## How the catalyst-size limit responds to changed etching conditions

A flat, solid metal disk of radius $a$ rests above silicon, separated from it by a liquid-filled gap of height $h$. The reactant cannot pass through the metal. It enters at the rim, diffuses inward with diffusivity $D$, and is consumed at the metal surface at the rate $kc$ per unit area, where $c$ is its concentration. The silicon directly beneath is removed at the local rate $v=\Omega kc$, with $\Omega$ the silicon volume removed per amount of reactant consumed.

The model system is a cold bath with $D=$ 5 × 10⁻⁶ cm²/s and $k=$ 10⁻⁵ cm/s. The gap is assumed to be 2 nm high, and the disk radius is 2000 nm.

**Question.** How do the centre-to-edge etch-rate ratio and the centre rate respond when, one at a time,

1. the disk radius is doubled,
2. the gap height is halved,
3. the rim concentration is doubled,
4. the surface rate constant $k$ is doubled, for the original disk and for one of radius 12000 nm,
5. the bath is warmed?

### The result to be used

The premises are steady diffusion without flow, a uniform gap with $h\ll a$, and a fixed rim concentration $c(a)=c_0$. The ratio therefore describes the etch rates while the gap is still uniform.

The flux normal to the disk rises from zero at the silicon to $kc$ at the metal. The concentration drop across the gap is then at most a fraction $kh/D=$ 4.00 × 10⁻⁷ of the concentration at the metal, so $c$ is treated as a function of $r$ alone. Balancing diffusion into a ring against consumption on it gives

$$
\frac{Dh}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)=kc .
$$

The solution that is finite at $r=0$ and equals $c_0$ at the rim is

$$
c(r)=c_0\frac{I_0(r/q)}{I_0(a/q)},\qquad q=\sqrt{\frac{Dh}{k}},
$$

where $I_0$ is the modified Bessel function of order zero,

$$
I_0(x)=\sum_{n=0}^{\infty}\frac{(x^2/4)^n}{(n!)^2}.
$$

Since $I_0(0)=1$ and $v\propto c$, the ratio of centre rate to edge rate is

$$
\rho=\frac{v(0)}{v(a)}=\frac{1}{I_0(x)},\qquad x=\frac aq=a\sqrt{\frac{k}{Dh}} .
$$

Here $q=$ 3160 nm and $x=$ 0.632, which gives $\rho=$ 0.907.

If a process requires $\rho\ge\rho_{\min}$, the largest permitted radius is $a_{\max}=x_{\max}q$, where $I_0(x_{\max})=1/\rho_{\min}$. For $\rho_{\min}=$ 0.9, this limit is 2080 nm. The original disk meets it.

### Prediction by reasoning

**Sign of the change in $\rho$.** Every term of the series after the first grows with $x$, so $\rho$ falls as $x$ rises. A larger $a$ or $k$ lowers the ratio; a larger $D$ or $h$ raises it. The concentration $c_0$ does not enter $x$.

**Bound on its size.** Let $s=x^2=a^2k/(Dh)$ and let $\delta=1-\rho$ be the rate deficit at the centre, relative to the edge. If $s$ is multiplied by $f>1$, then $\delta$ grows by a factor between 1 and $f$. To prove the upper bound, write $I_0=F(s)=\sum a_ns^n$ with $a_n=1/[4^n(n!)^2]$. The quotient $\delta/s=(F-1)/(sF)$ decreases if

$$
sF'<F(F-1).
$$

The coefficient of $s^n$ on the left is $na_n$. On the right it is

$$
\sum_{m=1}^{n}a_ma_{n-m}=a_n\left[\binom{2n}{n}-1\right],
$$

because $\sum_{m=0}^{n}\binom nm^2=\binom{2n}{n}$. The two coefficients are equal for $n=1$, and the right one is larger for $n\ge2$. This proves the inequality for $s>0$. As $s\to0$, the series gives $\delta/s\to1/4$, so the growth factor of $\delta$ approaches $f$ for small disks.

The predictions for the ratio follow:

- **Radius doubled:** $f=4$. The deficit grows, but less than fourfold.
- **Gap halved:** $f=2$. The deficit grows, but less than twofold. The edge rate $\Omega kc_0$ stays fixed, so the centre rate falls.
- **Rim concentration doubled:** $f=1$. The ratio is unchanged, and both rates double.
- **Rate constant doubled:** $f=2$. The ratio becomes the same as for the halved gap, but the edge rate now doubles.

**Centre rate when $k$ rises.** A faster reaction uses each arriving molecule sooner, but it also leaves fewer molecules to reach the centre. The centre rate is $v(0)=\Omega kc_0/I_0(x)$. At fixed $a$, $D$, $h$ and $c_0$, $x\propto k^{1/2}$ and $I_0'=I_1$, so

$$
\frac{d\ln v(0)}{d\ln k}=1-\frac{S}{2},\qquad S(x)=\frac{xI_1(x)}{I_0(x)} .
$$

With $(xI_1)'=xI_0$,

$$
S'(x)=x\left[1-\frac{I_1^2(x)}{I_0^2(x)}\right]>0,
$$

since $0<I_1<I_0$ for $x>0$. The sign therefore changes once, where $S=2$, at $x_c=$ 2.58. For the original $q$ this corresponds to a radius of 8170 nm. The original disk lies below this radius and the larger disk above it. Doubling $k$ must speed up the centre of the first, since its $x$ remains below $x_c$ throughout the change, and slow down the centre of the second.

The centre rate of the larger disk passes through a maximum and is already falling at the original $k$, while that of the original disk still rises throughout the range shown. The curves give the rates divided by $\Omega c_0$, which is $k/I_0(x)$ at the centre and $k$ at the edge, for disk radii of 2000 nm and 12000 nm. The diffusivity $D=$ 5 × 10⁻⁶ cm²/s and the gap height $h=$ 2 nm are held fixed.

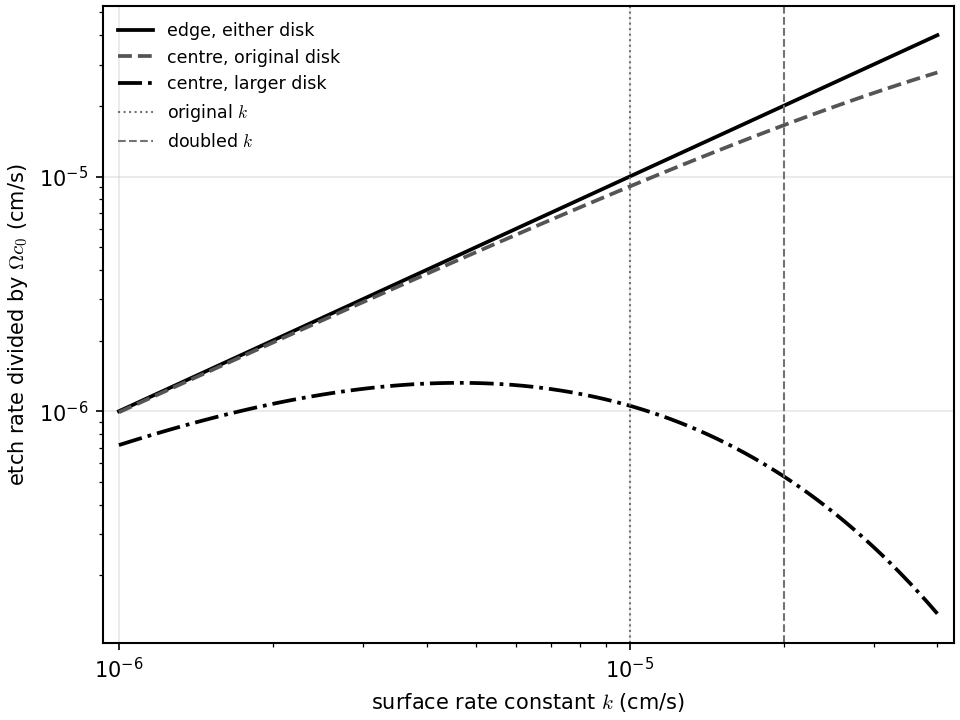

**Warming.** Let the cold bath be at an assumed temperature $T_1=$ 275 K and the warm bath at $T_2=$ 300 K. Let $k$ and $D$ follow Arrhenius laws with assumed activation energies $E_k=$ 0.5 eV and $E_D=$ 0.2 eV, while $h$ and $c_0$ stay fixed. Then

$$
f=\exp\left[\frac{E_k-E_D}{k_{\mathrm B}}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
$$

Because $E_k>E_D$, reaction gains more than diffusion does: $f>1$, and the ratio falls. Equal activation energies would leave it unchanged.

### Calculation

For the original disk, inserting each changed parameter into $q$ and $\rho$ gives the following values. The last column is the size limit for $\rho_{\min}=$ 0.9.

| Condition | $f$ | $\rho$ | Growth factor of $\delta$ | $a_{\max}$ (nm) |
|---|---:|---:|---:|---:|
| Original | 1 | 0.907 | 1 | 2080 |
| Radius doubled | 4 | 0.694 | 3.30 | 2080 |
| Gap halved | 2 | 0.826 | 1.87 | 1470 |
| Rim concentration doubled | 1 | 0.907 | 1 | 2080 |
| Rate constant doubled | 2 | 0.826 | 1.87 | 1470 |
| Bath warmed | 2.87 | 0.764 | 2.54 | 1230 |

Each growth factor lies between 1 and $f$ where $f>1$, as predicted. Doubling the radius leaves the limit in place but carries the disk beyond it. Halving the gap, doubling $k$ or warming the bath lowers the limit below the radius of the original disk, because $a_{\max}\propto q\propto f^{-1/2}$ when $a$ itself is not the changed parameter.

The absolute centre rates separate cases that share the same ratio:

- Halving the gap multiplies the centre rate of the original disk by 0.911.
- Doubling $k$ multiplies it by 1.82.
- Doubling $k$ multiplies the centre rate of the larger disk by 0.501, although its edge rate doubles.
- Warming multiplies the edge rate of the original disk by 5.80 and its centre rate by 4.89.

In this model, warming speeds up etching at both places on the original disk but makes it less uniform. The cold bath permits the larger catalyst: its size limit exceeds that of the warm bath by the factor $\sqrt f=$ 1.69.